Question: Why does the Ge content of a CVD SiGe film drift along the tube when hardly any silane is used up?

I am modelling the deposition of polycrystalline silicon-germanium from silane (SiH₄) and germane (GeH₄) in a tube with a short wafer load. The silane conversion X stays below 0.05, and the inlet ratio of partial pressures is p_G0/p_S0 = 0.1. For plug flow and first-order consumption, the Ge/Si atom ratio of the film is supposed to be

r = q (p_G0/p_S0) (1 − X)^(q−1), with q = k_G/k_S,

whatever the rate profile along the tube. Where does this power come from, and how can the profile drop out? What is the smallest model in which I can see it by hand, and how much drift is left at such a low conversion?

Answer

Both gases decay exponentially in one and the same accumulated variable, germane q times as fast as silane. Eliminating that variable gives the power law, and the rate profile is eliminated with it. Two gases passing through two plug-flow zones show this in closed form.

1. Premises and conventions

The subscript S means silane, G means germane, and 0 marks the inlet.

(a) The gas is ideal and in steady plug flow. It is uniform over each cross-section and is carried along the axis by the flow, without axial diffusion or back-mixing.

(b) Both gases enter at the inlet and are consumed at surfaces, with no gas-phase reaction. The numbers of molecules consumed per unit area and time are J_S = k_S n_S and J_G = k_G n_G. Here n is a number density, so the rate constants k are velocities.

(c) Each consumed molecule leaves one Si or Ge atom, which stays where it was deposited. The local Ge/Si atom ratio of the film is therefore r = J_G/J_S.

(d) The ratio q = k_G/k_S has the same positive value on every depositing surface. The two constants themselves may vary along the tube.

The conversion X at a given position is the fraction of the inlet silane flow consumed upstream of it, on wafers and walls together. The atom ratio r corresponds to a Ge atom fraction x = r/(1 + r).

The two gases share one temperature, so p = n k_B T turns (b) and (c) into

r = q n_G/n_S = q p_G/p_S.   (1)

With the abbreviation ρ = p_G0/p_S0, the film at the inlet has the ratio r₀ = qρ.

2. The two-zone model

A single zone with a uniform rate constant has no profile to vary, so take two. They have equal lengths, and each has a depositing area A spread evenly along it. The silane rate constant is k₁ in the first zone and k₂ in the second, and the germane constants are qk₁ and qk₂. In this model the gas temperature and the volumetric flow Q are constant.

Measure position by u, in units of the zone length, so that the inlet is at u = 0, the junction at u = 1 and the exit at u = 2. Define the surviving fractions s = n_S/n_S0 and g = n_G/n_G0. At constant Q we have s = 1 − X.

A slice of width du contains the area A du. The silane lost from the flow equals the silane consumed on that area, so in zone j

Q dn_S = −k_j n_S A du,

and the same holds for germane with qk_j in place of k_j. In terms of the Damköhler number D_j = k_j A/Q of the zone,

ds/du = −D_j s,   dg/du = −q D_j g.   (2)

Start from s = g = 1 and keep both continuous at the junction. The solution is

s = e^(−τ),   g = e^(−qτ),   (3)

where the accumulated variable is

τ = D₁u for 0 ≤ u ≤ 1,
τ = D₁ + D₂(u − 1) for 1 ≤ u ≤ 2.

Putting (3) into (1) gives the composition as a function of position:

r = r₀ g/s = r₀ e^(−(q−1)τ).   (4)

This still contains D₁ and D₂. But (3) also says that g = s^q and that e^(−τ) = 1 − X, and so

r = qρ (1 − X)^(q−1).   (5)

This is your formula, obtained in both zones without any expansion in X. The exponent has two parts: the surviving germane supplies the power q, and dividing by the surviving silane takes one power away.

The cancellation can also be followed zone by zone. Crossing zone j multiplies s by e^(−D_j) and g by e^(−qD_j), which leaves g/s^q unchanged whatever D_j is. That combination starts at 1 and stays at 1. At the junction both fluxes jump by the same factor k₂/k₁, so the deposition rate is discontinuous there while the composition is continuous.

3. Numbers

Take these assumed parameters: q = 4, A = 1000 cm² per zone and Q = 10000 cm³/s, with silane rate constants of 0.1 cm/s in a slow zone and 0.3 cm/s in a fast zone. They define a model system, and all the results below are that model's.

The Damköhler numbers are 0.010 for the slow zone and 0.030 for the fast one. With your ρ = 0.1, the inlet film has r₀ = 0.4000, or x₀ = 28.57 %. The two orders of the zones give two different profiles.

Slow zone first:

u = 0:   X = 0,   r = 0.4000
u = 1/2:   X = 0.50 %,   r = 0.3940
u = 1:   X = 1.00 %,   r = 0.3882
u = 3/2:   X = 2.47 %,   r = 0.3711
u = 2:   X = 3.92 %,   r = 0.3548

Fast zone first:

u = 0:   X = 0,   r = 0.4000
u = 1/2:   X = 1.49 %,   r = 0.3824
u = 1:   X = 2.96 %,   r = 0.3656
u = 3/2:   X = 3.44 %,   r = 0.3601
u = 2:   X = 3.92 %,   r = 0.3548

The exit conversion X_e = 1 − e^(−(D₁+D₂)) is the same in both orders and lies below your limit of 0.05. At the junction the two tubes deposit different films, because they have reached different conversions there.

Now compare them at equal conversion, say X = 0.005. This is reached within the first zone, at u = −ln(1 − X)/D₁, which is u = 0.501 with the slow zone first and u = 0.167 with the fast zone first. The local deposition rates at these two points differ by a factor of 3.0, yet both films have r = 0.3940.

That is the meaning of independence of the profile. The function r(X) is fixed by q and ρ. The profile determines where along the tube each value of X occurs, and hence which wafer receives which composition.

The tube with the slow zone first is compared with the tube with the fast zone first in the plot of r against position u, both at q = 4 and ρ = 0.1. The curves start together, fall more steeply in the fast zone, lie furthest apart at the junction and meet again at the exit, where r = 0.3548. Both pass through the same compositions at different places, as their crossings with the horizontal line show for the film deposited at X = 0.005.

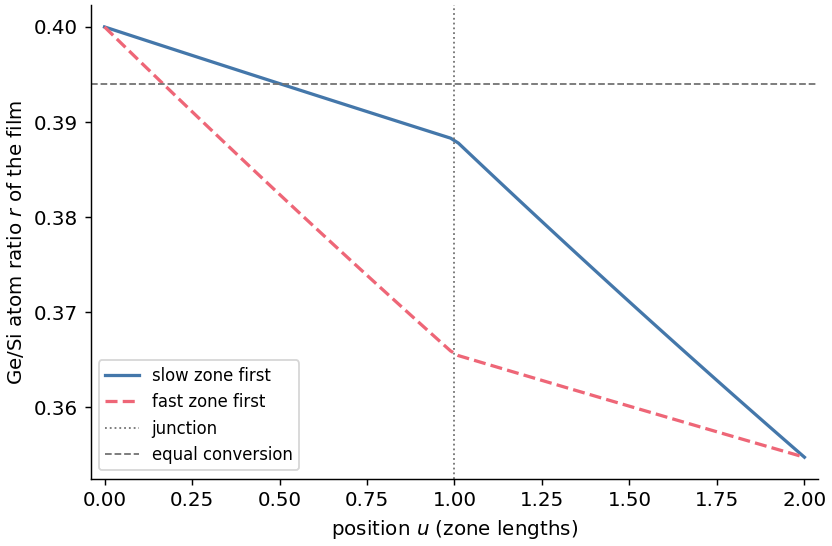

4. Comparison with the general statement

Keep premises (a) to (d), but let the depositing area per unit length a(z), the rate constant k_S(z) and the volumetric flow Q(z) vary with the axial coordinate z. Use the molecular flows F_S = Q n_S and F_G = Q n_G, so that X = 1 − F_S/F_S0. The slice balances become

dF_S/dz = −κ F_S,   dF_G/dz = −q κ F_G,   with κ(z) = a k_S/Q.   (6)

Divide each equation by its own flow and subtract q times the first from the second:

d(ln F_G − q ln F_S)/dz = 0.

Integration from the inlet gives the Rayleigh-type law

F_G/F_G0 = (F_S/F_S0)^q = (1 − X)^q.   (7)

Both gases move with the same Q and have the same temperature, so p_G/p_S = F_G/F_S at every position. Equation (1) then gives (5) again, for any 0 ≤ X < 1.

The two-zone model is the case of a piecewise constant κ. In the general tube, τ becomes the integral of κ from the inlet to z, and nothing else in (4) and (5) changes. The model's constant Q was a convenience: a change of Q caused by released hydrogen or by a pressure drop enters both balances through the same κ and cancels in (7).

Differentiating (5) gives

dr/dX = −(q − 1) r/(1 − X).   (8)

Since X increases downstream wherever there is deposition, r falls along the tube for q > 1, is constant for q = 1 and rises for q < 1. For q > 1 the film takes a larger Ge/Si ratio than the gas holds, by (1), and so leaves the remaining gas poorer in germane.

5. How much drift remains at low conversion

Write m = q − 1 and define the relative drop of the atom ratio,

δ = 1 − r/r₀ = 1 − (1 − X)^m.

For m ≥ 2, which includes our model, the second derivative of (1 − X)^m lies between 0 and m(m − 1). Taylor's theorem with the Lagrange remainder then gives

mX − m(m − 1)X²/2 ≤ δ ≤ mX.   (9)

The drift is thus governed by the product (q − 1)X. At the model's exit the bounds are 11.30 % and 11.76 %, and the closed form gives δ = 11.31 %. The reason for so large a drop is in (7): while 3.92 % of the silane has been consumed, 14.8 % of the germane is gone. At your limit X = 0.05, the same q gives δ = 14.3 %.

For the atom fraction, (8) and x = r/(1 + r) give

dx/dX = −(q − 1) x(1 − x)/(1 − X).

In the model x falls from 28.57 % to 26.19 %, a loss of 2.38 percentage points. Using the inlet slope throughout gives (q − 1)x₀(1 − x₀)X_e = 2.40 points.

Equation (5) can be inverted to meet a tolerance. Suppose x may fall by at most 1 percentage point from its inlet value, so that the lowest allowed ratio is r_min = 0.3807. The conversion must then satisfy

X ≤ 1 − (r_min/r₀)^(1/(q−1)) = 1.64 %.

Reordering the zones cannot achieve this, since it leaves D₁ + D₂ unchanged. Raising Q at fixed inlet partial pressures and rate constants can, because D₁ + D₂ is proportional to 1/Q. The flow must rise by a factor of at least 2.42.

6. Local ratio and ratio over the whole load

Equation (5) describes the film at one position. Between X and X + dX, silicon is deposited at the rate F_S0 dX and germanium at the rate r F_S0 dX. Integrating from 0 to X_e, the ratio of all deposited Ge to all deposited Si is

r_load = ρ [1 − (1 − X_e)^q]/X_e.   (10)

This is the germane consumed divided by the silane consumed, as (7) requires. It depends on the profile through X_e alone. The model gives r_load = 0.3771 for either order, between the inlet and exit values.

7. Why the model needs plug flow and a common q

Replace each zone by a well-mixed cell, whose film grows from gas of the outlet composition. The balance Q(n_in − n_out) = kA n_out then multiplies s by 1/(1 + D_j) and g by 1/(1 + qD_j). For q > 1 and D_j > 0, Bernoulli's inequality says (1 + D_j)^q > 1 + qD_j. Every cell therefore increases g/s^q, and any finite chain of such cells gives a ratio above (5) at the same conversion.

For a single cell X = D/(1 + D), and the result is

r = r₀/[1 + (q − 1)X].

At the model's exit conversion this is 0.3579, against 0.3548 for plug flow. If a zone is divided into N cells of D/N each, the factors (1 + D/N)^(−N) and (1 + qD/N)^(−N) tend to e^(−D) and e^(−qD) as N → ∞, which restores (3). The smallest model thus has to be built from plug-flow zones.

Finally, keep plug flow but give the zones different ratios q₁ and q₂. Solving (2) zone by zone gives the exit film

r = q₂ ρ exp[−(q₁ − 1)D₁ − (q₂ − 1)D₂].   (11)

Exchanging the zones preserves the exponential and the exit conversion, but changes the prefactor, which belongs to whichever zone is last. Keep the ratio 4 in the slow zone and assume 5 in the fast one. The exit ratio is then 0.4304 with the slow zone first and 0.3443 with the fast zone first, at one and the same X_e. With q₁ = q₂ = q, the two orders agree and (11) reduces to qρ(1 − X_e)^(q−1).